## Midpoint barrier fluctuation in a short silicon fin

### Problem

An n-channel silicon fin has channel length $L=$ 20 nm, width $w=$ 8 nm and height $h_{\mathrm f}=$ 30 nm. Its electrostatic scale length is $s=$ 5 nm. The channel contains acceptors at mean density $N=$ 10¹⁸ $\mathrm{cm^{-3}}$, and the temperature is $T=$ 300 K. The static dielectric constant of silicon at this temperature is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute).

The following premises define the model.

- The potential $\phi(x)$, averaged over the cross-section $A=wh_{\mathrm f}$ and measured from the fixed long-channel level set by the gate, obeys
$$
\phi''-\frac{\phi}{s^2}=-\frac{\rho}{\varepsilon},\qquad \varepsilon=\varepsilon_r\varepsilon_0,\qquad 0<x<L .
$$
- The potentials $\phi(0)$ at the source and $\phi(L)$ at the drain are fixed.
- The charge density $\rho$ is that of the acceptors alone. Each is ionised and carries the charge $-q$, with $q>0$ the elementary charge.
- The acceptors are placed independently and uniformly, so the numbers in separate slices of the channel are independent Poisson variables.

The midpoint barrier is the electron energy at $x=L/2$ relative to the source, $E_b=-q[\phi(L/2)-\phi(0)]$.

**(a)** Derive the variance of $\phi(L/2)$ and its limit for $L\gg s$.

**(b)** Find the standard deviation of the barrier and compare it with the long-channel limit.

**(c)** Find the mean barrier shift caused by the acceptors, and the largest shift that a single acceptor can cause.

**(d)** Suppose that the current is proportional to $\exp(-E_b/k_BT)$, with a prefactor that does not fluctuate. Find the standard deviation of the logarithm of the current.

### Solution

**(a) Response to one acceptor.** Write $\phi=\phi_0+\psi$, where $\phi_0$ solves the equation with $\rho=0$ and takes the fixed potentials at the two ends. Then $\psi$ obeys the equation with the acceptor charge and vanishes at $x=0$ and $x=L$.

To obtain $\psi$ at the midpoint, introduce a function $g(x)$ with
$$
g''-\frac{g}{s^2}=-\delta(x-L/2),\qquad g(0)=g(L)=0 .
$$
Multiply the equation for $\psi$ by $g$ and integrate over the channel. Two integrations by parts move the derivatives onto $g$, and the boundary terms vanish because both functions are zero at the ends. The result is
$$
\psi(L/2)=\frac{1}{\varepsilon}\int_0^L g(x)\,\rho(x)\,dx .
$$

The function $g$ is symmetric about the midpoint. On the left half it has the form $C\sinh(x/s)$. The delta function requires the slope to drop by 1 at $x=L/2$, so $2(C/s)\cosh(L/2s)=1$ and
$$
g(x)=\frac{s\,\sinh(x/s)}{2\cosh(L/2s)},\qquad 0\le x\le L/2,\qquad g(L-x)=g(x).
$$

In the cross-section average, an acceptor at $x_i$ contributes $\rho=-(q/A)\,\delta(x-x_i)$. Hence
$$
\psi(L/2)=-\frac{q}{\varepsilon A}\sum_i g(x_i).
$$

**Sum over random positions.** A slice of thickness $dx$ holds a Poisson number of acceptors, whose mean and variance both equal $NA\,dx$. Since the slices are independent, their variances add:
$$
\sigma_\phi^2=\left(\frac{q}{\varepsilon A}\right)^2 NA\int_0^L g^2\,dx
=\frac{q^2N}{\varepsilon^2A}\,\frac{2s^2}{4\cosh^2(L/2s)}\int_0^{L/2}\sinh^2\frac{x}{s}\,dx .
$$
The remaining integral is $[s\sinh(L/s)-L]/4$, which gives
$$
\boxed{\;\sigma_\phi^2=\frac{q^2Ns^2\,[\,s\sinh(L/s)-L\,]}{8\varepsilon^2A\cosh^2(L/2s)}\;}
$$

**Limits.** Set $u=L/2s$ and use $\sinh 2u=2\sinh u\cosh u$. The variance becomes
$$
\sigma_\phi^2=\sigma_\infty^2F(u),\qquad
\sigma_\infty^2=\frac{q^2Ns^3}{4\varepsilon^2A},\qquad
F(u)=\tanh u-\frac{u}{\cosh^2u}.
$$
As $u\to\infty$, $F\to1$, so $\sigma_\infty^2$ is the long-channel variance. The derivative
$$
F'(u)=\frac{2u\tanh u}{\cosh^2u}
$$
is positive for $u>0$. At fixed $s$, $N$ and $A$, the variance therefore rises with $L$ and stays below $\sigma_\infty^2$ at every finite length.

For $u\to0$, $F\to 2u^3/3$ and $\sigma_\phi^2\to q^2NL^3/(48\varepsilon^2A)$. The scale length cancels: in this limit the source and drain alone screen the acceptors.

**(b) Numerical value.** The quantities needed are
$$
A=wh_{\mathrm f},\qquad \frac{q}{\varepsilon}=\frac{q}{\varepsilon_r\varepsilon_0},\qquad u=\frac{L}{2s}.
$$

| Quantity | Value |
|---|---|
| $A$ | 240 nm² |
| mean number of acceptors, $NAL$ | 4.80 |
| $q/\varepsilon$ | 1.55 V nm |
| $Ns^3$ | 0.125 |
| $u$ | 2 |
| $F(u)$ | 0.823 |

The formula for $\sigma_\infty^2$ has the unit $(\mathrm{V\,nm})^2/\mathrm{nm^2}=\mathrm{V^2}$, as a variance of potential must. It gives

- $\sigma_\infty^2=$ 311 mV², hence $\sigma_\infty=$ 17.6 mV;
- $\sigma_\phi^2=F\sigma_\infty^2=$ 256 mV², hence $\sigma_\phi=$ 16.0 mV.

Because $\phi(0)$ is fixed, the barrier fluctuates by $-q$ times the midpoint potential. Its standard deviation is $\sigma_E=q\sigma_\phi=$ **16.0 meV**. This is 0.907 times the long-channel value.

The standard deviation $\sigma_E$ of the barrier is plotted against the channel length $L$, with $s=$ 5 nm, $N=$ 10¹⁸ $\mathrm{cm^{-3}}$, $A=$ 240 nm² and $\varepsilon_r=$ 11.7 held fixed. It rises with $L$ and flattens towards the long-channel limit. At the given length of 20 nm it is still slightly below that limit.

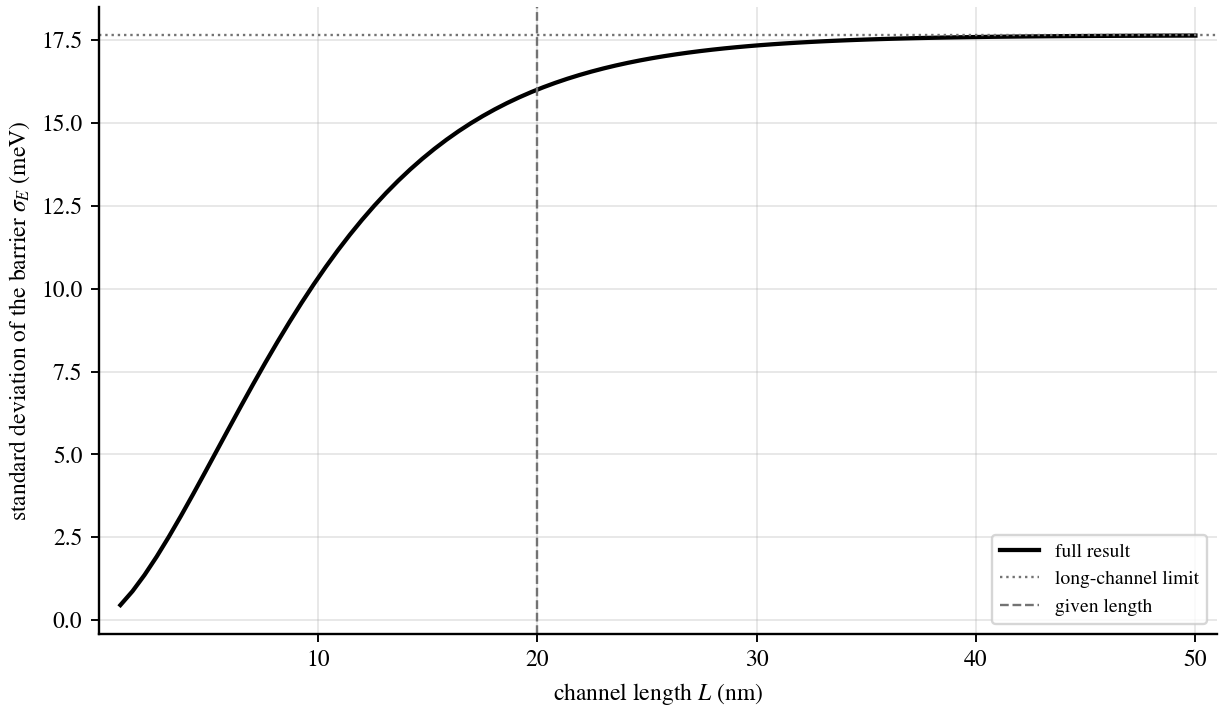

**(c) Mean shift and single acceptor.** The mean of the sum over acceptors is $NA\int_0^L g\,dx$. With
$$
\int_0^L g\,dx=s^2\left[1-\frac{1}{\cosh(L/2s)}\right],
$$
the mean barrier shift is
$$
\langle\Delta E_b\rangle=\frac{q^2Ns^2}{\varepsilon}\left[1-\frac{1}{\cosh(L/2s)}\right]=\ \text{28.4 meV}.
$$
It is positive because negative acceptors raise the electron energy. The area $A$ has cancelled from the mean, whereas $\sigma_E$ varies as $A^{-1/2}$ at fixed $s$.

The function $g$ rises from each end to the midpoint, so a single acceptor has its largest effect at $x=L/2$:
$$
\Delta E_{\max}=\frac{q^2}{\varepsilon A}\,g(L/2)=\frac{q^2s}{2\varepsilon A}\tanh\frac{L}{2s}=\ \text{15.5 meV}.
$$
This is the shift of the cross-section average that the model describes.

**(d) Current.** With a fixed prefactor, $\ln I=\text{constant}-E_b/k_BT$. The thermal energy is $k_BT=$ 25.9 meV, so
$$
\sigma_{\ln I}=\frac{\sigma_E}{k_BT}=\ \text{0.619}.
$$
A barrier one standard deviation above its mean therefore reduces the current by the factor $\exp(-\sigma_{\ln I})=$ 0.538 relative to the current at the mean barrier.